Copper yield from a copper(I) precursor: y or y/2?

LECTURER: Take a model precursor CuXL, where X is an anionic ligand and L a neutral one. In a closed vessel it disproportionates:

2 CuXL(g) ⇌ Cu(s) + CuX₂(g) + L(g) + L(g)

The vessel holds CuXL alone at the start, at pressure P₀. Volume and temperature are fixed, the gases are ideal, and the volume of the solid is neglected. No other reaction runs, and all X and L stay in the gas. The deposit is pure copper with activity 1. I define the equilibrium constant with partial pressures, so it has the unit of pressure:

K = p(CuX₂) · p(L)² / p(CuXL)²

Compare P₀ = 10 Pa with P₀ = 1000 Pa at the same temperature, using an assumed K of 50 Pa. What fraction of the supplied copper ends up in the film?

STUDENT: I have an answer on paper.

LECTURER: It is wrong, and we mark it so before reading it.

WRONG ATTEMPT
Line 1. Let y be the fraction of CuXL converted. Then p(CuXL) = P₀(1 − y).
Line 2. Two CuXL give one CuX₂ and two L, so p(CuX₂) = P₀y/2 and p(L) = P₀y.
Line 3. Hence K = P₀y³ / [2(1 − y)²].
Line 4. Solving gives y = 0.782 at 10 Pa and y = 0.349 at 1000 Pa.
Line 5. Each converted CuXL gives up its copper atom, so the copper yield is y.
Wrong answer: film yields of 0.782 and 0.349.

STUDENT: I don't see the problem. Each CuXL carries one copper atom. If a fraction y of the molecules is gone, a fraction y of the copper has left them.

LECTURER: It has left them. Now count where all the copper is, per copper atom supplied. Use your own lines.

STUDENT: Unconverted precursor holds 1 − y. The CuX₂ holds y/2. The film holds y. The sum is 1 + y/2.

LECTURER: Put in the numbers.

STUDENT: At 10 Pa I get 1.39 copper atoms for each one supplied. That can't be right.

LECTURER: That is the symptom: your answer creates copper.

STUDENT: Perhaps only the low-pressure answer is bad. It is above one half, which looks suspicious for a disproportionation. The other one is below one half.

LECTURER: Being below one half does not rescue it. Do the same count at 1000 Pa.

STUDENT: 1.17. Also more than one.

LECTURER: The excess is y/2, which is positive whenever any precursor has reacted. So which line is faulty?

STUDENT: Line 2 already puts copper into CuX₂, and line 5 puts the same copper into the film. Line 5 is the faulty one.

LECTURER: Yes. Lines 1 to 4 stand. Now mend the derivation, starting from the atom balances. Call the film fraction w, the copper in the film divided by the copper supplied.

STUDENT: Let d be the amount of CuX₂ per CuXL supplied. The converted precursor releases y of copper and y of X.

Balance of X: d + d = y, so d = y/2.
Balance of copper: w + d = y, so w = y/2.

LECTURER: Then write the equilibrium condition directly for the film fraction.

STUDENT: With y = 2w the partial pressures are p(CuXL) = P₀(1 − 2w), p(CuX₂) = P₀w and p(L) = 2P₀w. So

K = P₀w · (2P₀w)² / [P₀(1 − 2w)]² = 4P₀w³ / (1 − 2w)²

That is line 3 with y replaced by 2w. But what if I write the reaction for one CuXL, with half a copper atom on the right? Doesn't that change the yield?

LECTURER: Halving every coefficient replaces K by its square root, and it replaces the quotient of partial pressures by its square root too. The condition on y is the same. One converted CuXL still gives half a copper atom to the film.

STUDENT: How do I know line 3 has one solution?

LECTURER: Write f(y) = y³ / [2(1 − y)²], so that f(y) = K/P₀. Its derivative is

f′(y) = y²(3 − y) / [2(1 − y)³]

This is positive for 0 < y < 1. As f rises from 0 at y = 0 without limit as y approaches 1, each positive K/P₀ gives exactly one y between 0 and 1. Lowering P₀ at fixed K raises K/P₀, and therefore raises y.

STUDENT: Then I can keep lowering the pressure until all the copper is in the film.

LECTURER: Which quantity approaches 1?

STUDENT: The conversion y. Line 3 gives (1 − y)² = ½y³P₀/K, and y³ is less than 1. So

1 − √[½P₀/K] < y < 1

and, dividing by two,

½ − ½√[½P₀/K] < w < ½

As P₀ goes to zero at fixed K, the film fraction approaches one half from below.

LECTURER: And the ceiling needs no value of K. Each copper atom in the film leaves its X behind, and that X sits in a CuX₂ that holds another copper atom. Under our premises the film can't hold more than half the copper.

P₀ varies along the horizontal axis of the plot, with K fixed at 50 Pa. Towards low pressure the conversion y climbs towards 1, while the film fraction w levels off below the line at ½.

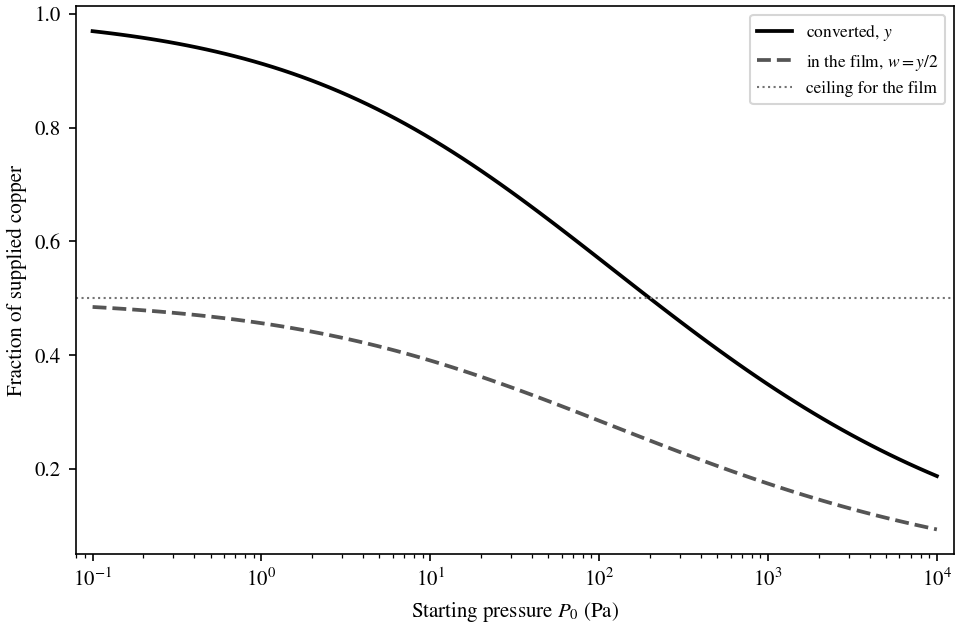

STUDENT: Could a pressure gauge tell y from y/2?

LECTURER: Add up the gas.

STUDENT: P₀(1 − y) + P₀y/2 + P₀y = P₀(1 + y/2). The pressure rises by P₀y/2. So the rise divided by P₀ is the film fraction itself?

LECTURER: Yes. Each reaction event turns two gas molecules into three and deposits one copper atom. One extra gas molecule goes with one atom in the film.

STUDENT: Then the corrected results are these.

At 10 Pa: conversion 0.782, film yield 0.391, pressure rise 3.91 Pa.
At 1000 Pa: conversion 0.349, film yield 0.174, pressure rise 174 Pa.

LECTURER: And the size of your error?

STUDENT: A factor of two in both reactors. As a fraction of the supplied copper, I overstated the film by 0.391 at 10 Pa and by 0.174 at 1000 Pa. But my comparison survives: the ratio of the two yields is 2.24 either way, because the factor of two cancels.

LECTURER: The ratio survives, the copper budget does not. Which reactor deposits more copper?

STUDENT: The one at 10 Pa has the higher yield, so that one.

LECTURER: Yield is a fraction of what was supplied. For equal volumes and temperatures the amount of copper in the film is proportional to P₀w, which is the pressure rise you just listed.

STUDENT: Then the reactor at 1000 Pa deposits more, by a factor of 44.6. It converts a smaller fraction of a larger charge.

LECTURER: So report three things separately: y for the precursor consumed, y/2 for the copper yield, and P₀y/2 for comparing the amounts deposited in equal vessels. These numbers belong to the model with the assumed K. The relation w = y/2 follows from the atom balances alone.